Response of the d and f phases in electron–hydrogen scattering

Question

An electron of energy E = 0.1 eV scatters from a ground-state hydrogen atom, as in a hydrogen process plasma. In the model to be used, the atom is held fixed and acts on the electron through the polarisation potential V = −C₄/r⁴. Exchange is left out, and the phases are taken to first order in V.

Find the d (l = 2) and f (l = 3) phases. Then predict the sign and size of the effect of each change below, first by reasoning and then by calculation. Each change starts from the original conditions.

(a) The energy is doubled.
(b) The angular momentum is raised from l = 2 to l = 3.
(c) The electron is replaced, at the same energy, by a positron, or by a singly charged model projectile of assumed mass 2 mₑ.
(d) A repulsive term −C₆/r⁶ is added, with the assumed strength 2mₑC₆/ħ² = −20 a₀⁴, where a₀ is the Bohr radius.
(e) The potential is set to zero inside R = 3 a₀.
(f) The potential is set to zero outside L = 10 a₀.

Solution

The threshold law

Let μ be the reduced mass, equal to the projectile mass for a fixed atom, and let k = √(2μE)/ħ. For V = −Cₙ/rⁿ put Uₙ = 2μCₙ/ħ², which is positive for attraction. The phase δ_l is defined by the asymptotic form sin(kr − lπ/2 + δ_l) of the reduced radial function. Write t_l = tan δ_l. With j_l the spherical Bessel function, the first Born approximation gives

t_l = −(2μk/ħ²) ∫₀^∞ V(r) j_l(kr)² r² dr.   (1)

The substitution x = kr takes all the energy dependence out of the integral:

t_l = Uₙ kⁿ⁻² I(l,n),   I(l,n) = ∫₀^∞ j_l(x)² x²⁻ⁿ dx.   (2)

The integrand behaves as x^(2l+2−n) at the origin and falls as x⁻ⁿ times an oscillating square at infinity. The integral therefore converges for 1 < n < 2l + 3.

Now use j_l(x)² = (π/2x) J_ν(x)², with ν = l + 1/2, and the Weber–Schafheitlin integral, valid for 0 < λ < 2ν + 1:

∫₀^∞ J_ν(x)² x^(−λ) dx = Γ(λ) Γ(ν + (1−λ)/2) / [2^λ Γ((1+λ)/2)² Γ(ν + (1+λ)/2)].

With λ = n − 1 this yields

t_l = π Γ(n−1) Γ(l + (3−n)/2) Uₙ kⁿ⁻² / [2ⁿ Γ(n/2)² Γ(l + (n+1)/2)].   (3)

The recurrence Γ(z+1) = zΓ(z) reduces the two cases needed here to

n = 4, l ≥ 1:   t_l = π U₄ k² / [(2l−1)(2l+1)(2l+3)],   (4)

n = 6, l ≥ 2:   t_l = 3π U₆ k⁴ / [(2l−3)(2l−1)(2l+1)(2l+3)(2l+5)].   (5)

The reference values

Take the atom to follow the projectile's field F adiabatically, and take F as uniform across the atom. In atomic units the bound electron, at distance s from the nucleus, has the ground state ψ₀ = exp(−s)/√π and feels the perturbation F s cos θ. The first-order equation is solved by ψ₁ = −F(s + s²/2) cos θ ψ₀. Since ⟨s²⟩ = 3 and ⟨s³⟩ = 15/2, the second-order energy is

−(F²/3)⟨s² + s³/2⟩ = −(9/4)F².

A singly charged projectile produces F² = 1/r⁴. Hence C₄ = (9/4)E_h a₀⁴, with E_h the hartree, and U₄ = (9/2)a₀² for an electron.

At the given energy ka₀ = 0.0857, and (4) gives

t₂ = πU₄k²/105 = 9.90 × 10⁻⁴,   t₃ = πU₄k²/315 = 3.30 × 10⁻⁴.

A rule for reasoning

A projectile of angular momentum (l + 1/2)ħ passes the atom at a distance b = (l + 1/2)/k. Here b = 29.2 a₀ for the d wave and 40.8 a₀ for the f wave. Estimate the phase as −V(b)/ħ times the passage time b/v, where v = ħk/μ. Apart from a numerical factor,

δ_l ∼ Uₙ kⁿ⁻² / (l + 1/2)ⁿ⁻¹.   (6)

(a) Doubled energy

Reasoning. At fixed l, a faster electron passes closer. Doubling E divides b by √2, which multiplies the potential at b by 4 and halves the passage time. Both phases should double.

Calculation. Equation (4) is linear in k², and so in E. The new values are t₂ = 0.00198 and t₃ = 6.60 × 10⁻⁴, twice the old ones. To lowest order in V the partial cross section is σ_l = 4π(2l+1)t_l²/k², which also doubles. For the d wave it rises from 0.00837 a₀² to 0.0167 a₀².

(b) From d to f

Reasoning. The distance b grows by the factor 7/5, so the electron meets a weaker attraction. By (6) the phase stays positive and is multiplied by about (5/7)³ = 0.364, whatever the energy.

Calculation. Equation (4) gives t₃/t₂ = 105/315 = 1/3. The ratio contains no k, so the f phase keeps the same proportion to the d phase as E → 0.

(c) Another projectile

Reasoning. Reversing the charge reverses both the field and the induced dipole, and leaves their interaction energy unchanged. The positron should therefore have the electron's phases. Doubling the mass at fixed E multiplies k by √2 and divides both b and v by √2. The passage time is unchanged while the potential at b is multiplied by 4, so the phases should rise fourfold.

Calculation. C₄ depends on the square of the charge, so in this model the positron has t₂ = 9.90 × 10⁻⁴ and t₃ = 3.30 × 10⁻⁴. For a change of mass, U₄k² = 4μ²C₄E/ħ⁴ is proportional to μ². The model projectile has t₂ = 0.00396 and t₃ = 0.00132, four times the reference values.

(d) An added repulsive r⁻⁶ term

Reasoning. Repulsion lowers the phase. The fractional change should be of the order of the ratio of the two potentials at b, which is U₆/(U₄b²). This is −0.52% for the d wave and −0.27% for the f wave, which stays farther out.

Calculation. Equation (1) is linear in V, so the contributions (4) and (5) add. Their ratio is

Δt_l/t_l = 3U₆k² / [U₄(2l−3)(2l+5)].   (7)

This equals U₆k²/(3U₄) = −1.09% for l = 2 and U₆k²/(11U₄) = −0.297% for l = 3. The estimate has the right sign but is too small in magnitude, more so for the d wave. The fractional change is proportional to E and vanishes at threshold, where the term of longer range controls the phase.

(e) Potential removed inside R

Reasoning. Attraction is taken away, so both phases fall. Well inside b the centrifugal barrier makes j_l grow as r^l, and the integrand of (1) grows as r^(2l−2). The fraction lost should be roughly (R/b)^(2l−1), which is 0.0011 for the d wave and 2.1 × 10⁻⁶ for the f wave.

Calculation. The share of t_l that comes from kr < z is

P_l(z) = [1/I(l,4)] ∫₀^z j_l(x)² x⁻² dx.   (8)

The bound |j_l(x)| ≤ x^l/(2l+1)!!, whose right side is also the leading term at small x, gives

P₂(z) ≤ 7z³/(45π),   P₃(z) ≤ z⁵/(175π).   (9)

At z = kR = 0.257 these bounds are 8.42 × 10⁻⁴ and 2.05 × 10⁻⁶. Numerical integration of (8) gives fractional losses of 8.38 × 10⁻⁴ for the d wave and 2.04 × 10⁻⁶ for the f wave. By (9) the losses vanish as k³ and k⁵, so the limiting law (4) is unchanged by this cut.

(f) Potential removed outside L

Reasoning. Since L is smaller than b for both waves, the cut removes the region where most of the phase is gathered. The phases stay positive but should drop to roughly the fractions (L/b)^(2l−1) of their reference values, namely 0.040 and 8.8 × 10⁻⁴. These fractions grow with k, so the energy dependence should become steeper.

Calculation. The fraction that remains is P_l(kL), with kL = 0.857. Equation (8) gives 0.0293 for the d wave and 7.95 × 10⁻⁴ for the f wave, so that t₂ = 2.90 × 10⁻⁵ and t₃ = 2.62 × 10⁻⁷. For kL → 0 the leading term of j_l gives

t_l → U₄ L^(2l−1) k^(2l+1) / {(2l−1)[(2l+1)!!]²}.   (10)

This is the Wigner law for a potential of finite range: k⁵ for the d wave and k⁷ for the f wave. Doubling the energy from 0.1 eV now multiplies t₂ by 5.31 and t₃ by 10.7. The limiting factors from (10) are 2^(5/2) = 5.66 and 2^(7/2) = 11.3, whereas the factor in (a) was 2 for both waves.

The anomalous k² law shared by the d and f phases thus comes from distances of order 1/k. It survives a cut inside any fixed radius, and it gives way to the Wigner law when the tail ends at a radius much smaller than 1/k.

The plot below shows the first-order t₂ and t₃ of the electron against energy on logarithmic axes, for the full polarisation potential and for the potential set to zero outside L = 10 a₀. The full potential gives two parallel lines, both proportional to E, while the cut potential gives the steeper Wigner laws k⁵ and k⁷ at low energy. Each cut curve approaches its full line once the passing distance b falls below L, which happens above 0.85 eV for the d wave and 1.7 eV for the f wave.

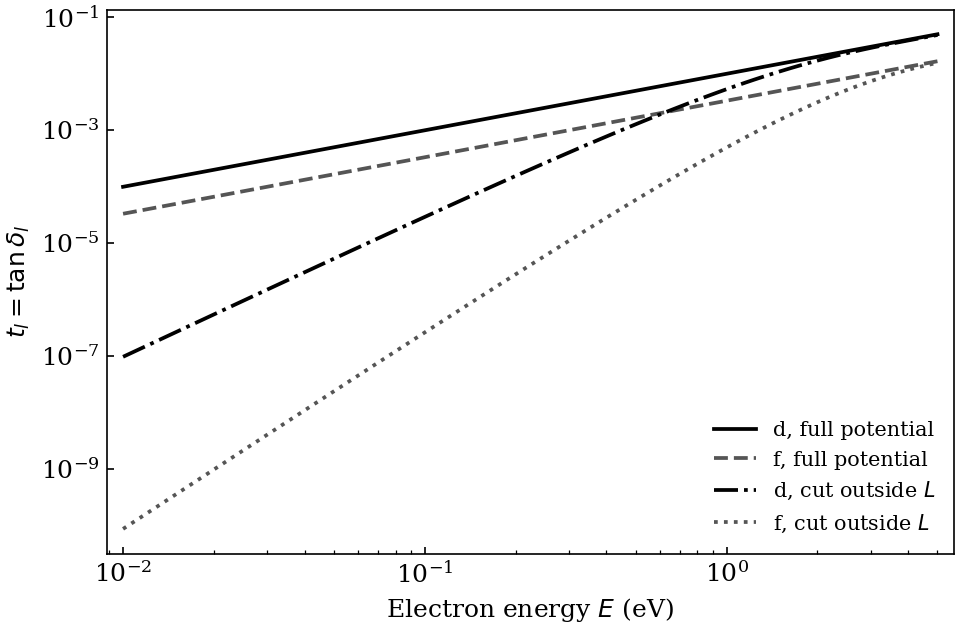

